# Hot-carrier write energy per bit from the injection efficiency

## Statement

A floating-gate cell is written by hot electrons from its channel while its terminals are held at constant voltages. Let $V_D$ be the drain voltage, $C_{CG}$ the capacitance between control gate and floating gate, $g$ the mean injection efficiency and $\eta$ the conversion efficiency of the supply. To raise the threshold voltage, measured at the control gate, by $\Delta V_T$, the channel current draws from the chip supply the energy

$$E=\frac{V_D\,C_{CG}\,\Delta V_T}{g\,\eta}. \tag{1}$$

A cell stores one bit, and $E$ is counted per written bit, that is, per cell whose threshold is raised.

The mean efficiency is the ratio of the charge injected into the floating gate to the charge collected by the drain. If $I_G$ and $I_D$ are the corresponding currents and $\gamma=I_G/I_D$ is the instantaneous efficiency, then $g$ is the harmonic mean of $\gamma$ over the threshold shift $u$ reached during the pulse:

$$g\equiv\frac{\int I_G\,dt}{\int I_D\,dt},\qquad \frac1g=\frac{1}{\Delta V_T}\int_0^{\Delta V_T}\frac{du}{\gamma(u)}. \tag{2}$$

The terminals also supply displacement currents while the floating gate charges. With these included, the energy drawn during the pulse is

$$E_{\rm tot}=E\left(1+g\,\frac{V_c}{V_D}\right), \tag{3}$$

where $V_c$ is the capacitance-weighted mean of the terminal voltages. The relative addition to $E$ lies between zero and $gV_{\max}/V_D$, where $V_{\max}$ is the highest terminal voltage.

The results hold under premises 1 to 5 below. They exclude the energy for charging the lines and the energy lost to leakage.

## Premises and conventions

The word *drain* denotes the channel terminal at the higher potential, which collects the electrons. In the split-gate cell with source-side injection treated here, electrons leave the bit line, pass under a select gate and then under the floating gate, and are collected by the source line. The source line is therefore the drain in this sense, and $V_D$ is the source-line voltage.

1. **Electrostatics.** The floating gate is a conductor with potential $V_F$ and net charge $Q$. It is coupled to the terminals $k$ (control gate, select gate, drain, bit line, substrate) through constant capacitances $C_k$. Its coupling to the channel is included in these capacitances. Work-function differences are set to zero, and the charge in the dielectrics does not change.

2. **Threshold.** The threshold voltage $V_T$ is the control-gate voltage at which $V_F$ reaches a fixed value $V_F^*$, with the other terminals at fixed read voltages. The same read conditions apply before and after writing.

3. **Pulse.** During the pulse, $0\le t\le t_p$, each terminal has a constant voltage $V_k$ with $0\le V_k\le V_{\max}$, and $V_D>0$. Bit line and substrate are grounded. The energy account opens after the lines have reached their voltages and closes before they are discharged. No charge is injected outside this interval.

4. **Currents.** Electrons reach the floating gate at the rate $I_G/q_e$ and the drain at the rate $I_D/q_e$, where $q_e$ is the elementary charge. Both $I_G$ and $I_D$ are positive conduction currents. Injected electrons stay on the floating gate. Holes made by impact ionisation leave through the grounded substrate, and the electrons made with them are counted in $I_D$ or $I_G$. No conduction current flows through the control gate or the select gate, and leakage, including that of unselected cells, is set to zero.

5. **Supply.** Each driven terminal is fed from the chip supply through a converter of the same constant efficiency $\eta$, with $0<\eta\le1$. To deliver work $W$ to the cell, the chip supply gives up $W/\eta$.

## Derivation

### Step 1. Potential of the floating gate

By premise 1, the charge on the floating gate is the sum of the charges on its sides of the capacitors:

$$Q=\sum_k C_k\,(V_F-V_k). \tag{4}$$

Define the total capacitance, the coupling ratios and the weighted terminal voltage by

$$C_T=\sum_k C_k,\qquad \alpha_k=\frac{C_k}{C_T},\qquad V_c=\sum_k\alpha_kV_k .$$

Solving (4) for $V_F$ gives

$$V_F=V_c+\frac{Q}{C_T}. \tag{5}$$

The ratios $\alpha_k$ are non-negative and add up to one. By premise 3, the write voltages therefore give a constant $V_c$ with $0\le V_c\le V_{\max}$.

### Step 2. Charge needed for a threshold shift

Apply (4) under the read conditions of premise 2. The floating gate is at $V_F^*$, the control gate at $V_T$, and the other terminals at their read voltages $V_k^{r}$:

$$Q=C_TV_F^*-C_{CG}V_T-\sum_{k\ne CG}C_kV_k^{r}.$$

Hence

$$V_T=\frac{1}{C_{CG}}\left(C_TV_F^*-\sum_{k\ne CG}C_kV_k^{r}\right)-\frac{Q}{C_{CG}}.$$

The bracket is the same before and after writing, so it cancels in a difference. The threshold shift reached at time $t$ is

$$u(t)=-\frac{Q(t)-Q(0)}{C_{CG}}.$$

Electrons carry negative charge, so premise 4 gives $dQ/dt=-I_G$, and

$$C_{CG}\,\frac{du}{dt}=I_G. \tag{6}$$

Integration over the pulse, with $u(0)=0$ and $u(t_p)=\Delta V_T$, gives the magnitude of the injected charge:

$$Q_G\equiv\int_0^{t_p}I_G\,dt=C_{CG}\,\Delta V_T. \tag{7}$$

By (5), this charge lowers the floating-gate potential by $Q_G/C_T=\alpha_{CG}\Delta V_T$. The control gate must rise by $\Delta V_T$ to restore that potential, which is why (7) contains $C_{CG}$ and not $C_T$.

### Step 3. Charge collected by the drain

Let $Q_D=\int_0^{t_p}I_D\,dt$. The definition in (2) reads $g=Q_G/Q_D$, so (7) gives

$$Q_D=\frac{C_{CG}\,\Delta V_T}{g}. \tag{8}$$

To express $g$ through the instantaneous efficiency, note that $I_G>0$. By (6), $u$ then increases strictly with time and can replace $t$ as the variable of integration. With $I_D=I_G/\gamma$ and $I_G\,dt=C_{CG}\,du$,

$$Q_D=\int_0^{t_p}\frac{I_G}{\gamma}\,dt=C_{CG}\int_0^{\Delta V_T}\frac{du}{\gamma(u)}. \tag{9}$$

Equating (8) and (9) and dividing by $C_{CG}\Delta V_T$ proves the second relation in (2).

### Step 4. Work done at the terminals

The power delivered to the cell is the sum over the terminals of voltage times inflowing current. The grounded terminals contribute nothing. Among the driven terminals, the drain carries the conduction current $I_D$, which flows into the cell because electrons flow out, and the gates carry none.

Each terminal also holds the charge $q_k=C_k(V_k-V_F)$ on its side of the capacitor to the floating gate. Since $V_k$ and $V_c$ are constant, (5) gives

$$\frac{dV_F}{dt}=-\frac{I_G}{C_T},\qquad \frac{dq_k}{dt}=-C_k\frac{dV_F}{dt}=\alpha_kI_G. \tag{10}$$

Terminal $k$ thus supplies a displacement current equal to the fraction $\alpha_k$ of the injection current. Capacitances between two terminals carry no current, because the voltages across them are constant. The delivered power is

$$P=V_DI_D+\sum_kV_k\,\alpha_kI_G=V_DI_D+V_cI_G. \tag{11}$$

Integrating over the pulse and inserting (7) and (8) gives the work

$$W=V_DQ_D+V_cQ_G=C_{CG}\,\Delta V_T\left(\frac{V_D}{g}+V_c\right). \tag{12}$$

### Step 5. Energy drawn from the chip supply

By premise 5, $E_{\rm tot}=W/\eta$, so

$$E_{\rm tot}=\frac{V_D\,C_{CG}\,\Delta V_T}{g\,\eta}+\frac{V_c\,C_{CG}\,\Delta V_T}{\eta}.$$

The first term comes from the drain conduction current and is the energy $E$ of (1). The second comes from the displacement currents, and its ratio to the first is $gV_c/V_D$. This proves (3). The bound $0\le V_c\le V_{\max}$ of Step 1 then gives

$$0\le\frac{E_{\rm tot}-E}{E}\le g\,\frac{V_{\max}}{V_D}. \tag{13}$$

### Step 6. Energy balance inside the cell

The power (11) also follows from conservation of energy. An electron that moves from ground to the drain releases the energy $q_eV_D$, and one that ends on the floating gate releases $q_eV_F$. An electron–hole pair whose hole ends at ground releases the same energy as an electron that starts from ground. The dissipated power is therefore

$$P_{\rm diss}=V_DI_D+V_FI_G .$$

The capacitors store the energy $U=\tfrac12\sum_kC_k(V_F-V_k)^2$. By (4) and (10), it changes at the rate

$$\frac{dU}{dt}=\sum_kC_k(V_F-V_k)\frac{dV_F}{dt}=-\frac{Q}{C_T}\,I_G .$$

Adding the two rates and using (5),

$$P_{\rm diss}+\frac{dU}{dt}=V_DI_D+\left(V_F-\frac{Q}{C_T}\right)I_G=V_DI_D+V_cI_G,$$

which agrees with (11). The work $V_DQ_D=\eta E$ is thus dissipated in full, and the change in stored energy is part of the term $V_cQ_G$.

## Consequences

**Pulse length and write rate.** For a constant drain current, $Q_D=I_Dt_p$, and (8) gives

$$t_p=\frac{C_{CG}\,\Delta V_T}{g\,I_D}. \tag{14}$$

At fixed $g$, a larger current shortens the pulse and leaves $E$ unchanged. If $n$ cells are written together and the supply power available for their channel currents is $P_s$, then $nV_DI_D/\eta\le P_s$. Since $E=V_DI_Dt_p/\eta$, the write rate obeys $n/t_p\le P_s/E$.

**Choice of the mean.** Let $\gamma_a=\Delta V_T^{-1}\int_0^{\Delta V_T}\gamma\,du$ be the arithmetic mean over the threshold shift. The Cauchy–Schwarz inequality, applied to $\sqrt\gamma$ and $1/\sqrt\gamma$, gives

$$\Delta V_T^2\le\int_0^{\Delta V_T}\gamma\,du\int_0^{\Delta V_T}\frac{du}{\gamma}=\Delta V_T^2\,\frac{\gamma_a}{g}.$$

Thus $g\le\gamma_a$, with equality for constant $\gamma$. Putting $\gamma_a$ in place of $g$ in (1) underestimates the energy when the efficiency varies during the pulse.

**An efficiency that falls during writing.** As a further model premise, let the efficiency decrease exponentially with the threshold shift,

$$\gamma(u)=\gamma_0\,e^{-u/V_0},$$

with constants $\gamma_0>0$ and $V_0>0$. The integral in (9), taken up to a shift $u$, equals $V_0(e^{u/V_0}-1)/\gamma_0$. The channel energy spent and, at constant $I_D$, the time elapsed are then

$$E(u)=\frac{V_DC_{CG}V_0}{\gamma_0\,\eta}\left(e^{u/V_0}-1\right),\qquad t(u)=\frac{C_{CG}V_0}{\gamma_0I_D}\left(e^{u/V_0}-1\right). \tag{15}$$

With $x=\Delta V_T/V_0$, the two means are

$$g=\gamma_0\,\frac{x}{e^x-1},\qquad \gamma_a=\gamma_0\,\frac{1-e^{-x}}{x},\qquad \frac{\gamma_a}{g}=\left[\frac{\sinh(x/2)}{x/2}\right]^2. \tag{16}$$

In this model $g$ depends on the target shift, and the energy grows faster than in proportion to $\Delta V_T$.

## Numerical illustration

A source-side-injection cell has its source line at $V_D$ = 9 V. Its threshold is to be raised by $\Delta V_T$ = 4 V, with a mean efficiency $g$ = 0.001 over that shift. The following parameters are assumed, and the results belong to this model cell.

| Assumed parameter | Value |
|---|---|
| Capacitance to the control gate, $C_{CG}$ | 0.3 fF |
| Capacitance to the source line | 0.1 fF |
| Capacitance to the select gate | 0.05 fF |
| Capacitance to bit line and substrate together | 0.05 fF |
| Control-gate voltage | 10 V |
| Select-gate voltage | 1.5 V |
| Constant drain current, $I_D$ | 2 µA |
| Conversion efficiency, $\eta$ | 0.3 |
| Decay scale of the injection efficiency, $V_0$ | 2 V |

By (7), the floating gate must receive $Q_G$ = 1.20 fC, or about 7500 electrons. By (8), the source line collects $Q_D$ = 1.20 pC, and by (14) the pulse lasts 600 ns. The work dissipated by this charge is $V_DQ_D$ = 10.8 pJ. Equation (1) gives the write energy per bit:

$E$ = **36 pJ**.

The weighted terminal voltage is $V_c$ = 7.95 V. The displacement currents add 31.8 fJ, a fraction 8.83 × 10⁻⁴ of $E$, which is below the bound 0.00111 set by (13).

For the exponential law, $x$ = 2, and (16) requires an initial efficiency $\gamma_0$ = 0.00319 to give the stated mean. Equation (15) then gives the course of the pulse.

| Shift $u$ (V) | Efficiency $\gamma$ | Time (ns) | Energy $E(u)$ (pJ) |
|---|---|---|---|
| 1 | 0.00194 | 60.9 | 3.66 |
| 2 | 0.00118 | 161 | 9.68 |
| 3 | 7.13 × 10⁻⁴ | 327 | 19.6 |
| 4 | 4.32 × 10⁻⁴ | 600 | 36 |

The last quarter of the threshold shift takes 45.5 % of the channel energy. The arithmetic mean of the efficiency is $\gamma_a$ = 0.00138, and its use in (1) would give 26.1 pJ. The harmonic mean $g$ gives 36 pJ, in agreement with the last row of the table.

The plot below shows the channel energy $E(u)$ of (15) during the pulse, for $V_0$ = 2 V and $\gamma_0$ = 0.00319, together with the straight lines for constant efficiencies equal to the two means over the full shift $\Delta V_T$ = 4 V. The curve starts below both lines, steepens as the efficiency falls, and meets the line for $g$ at the target shift, at 36 pJ. The line for $\gamma_a$ ends too low, at 26.1 pJ.

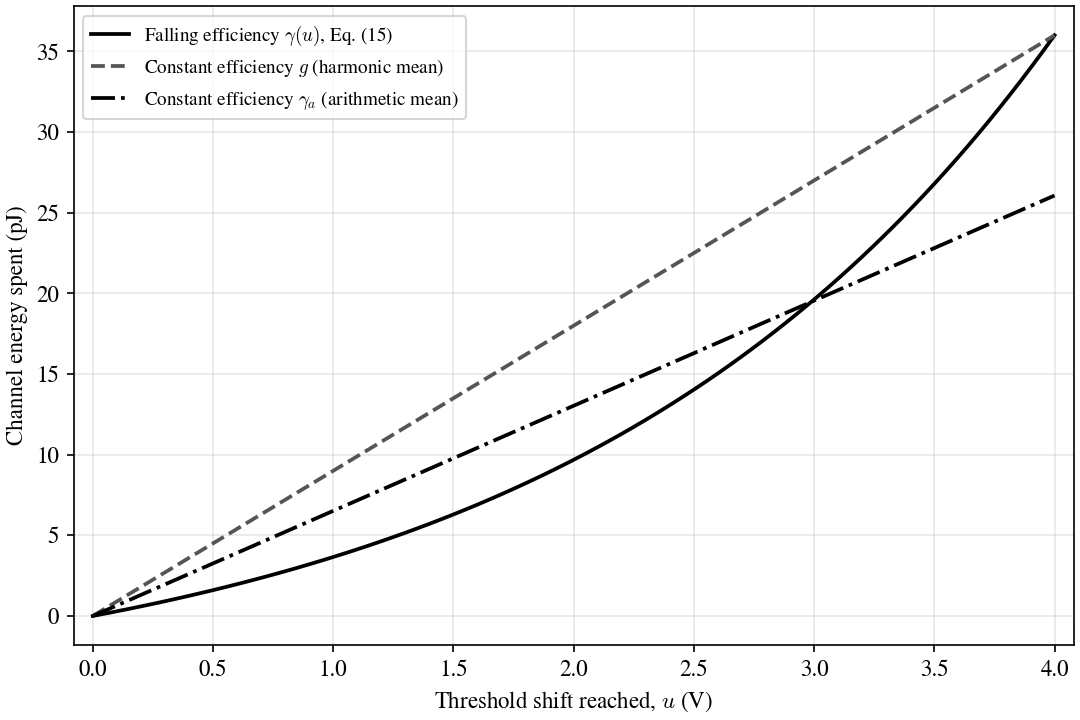

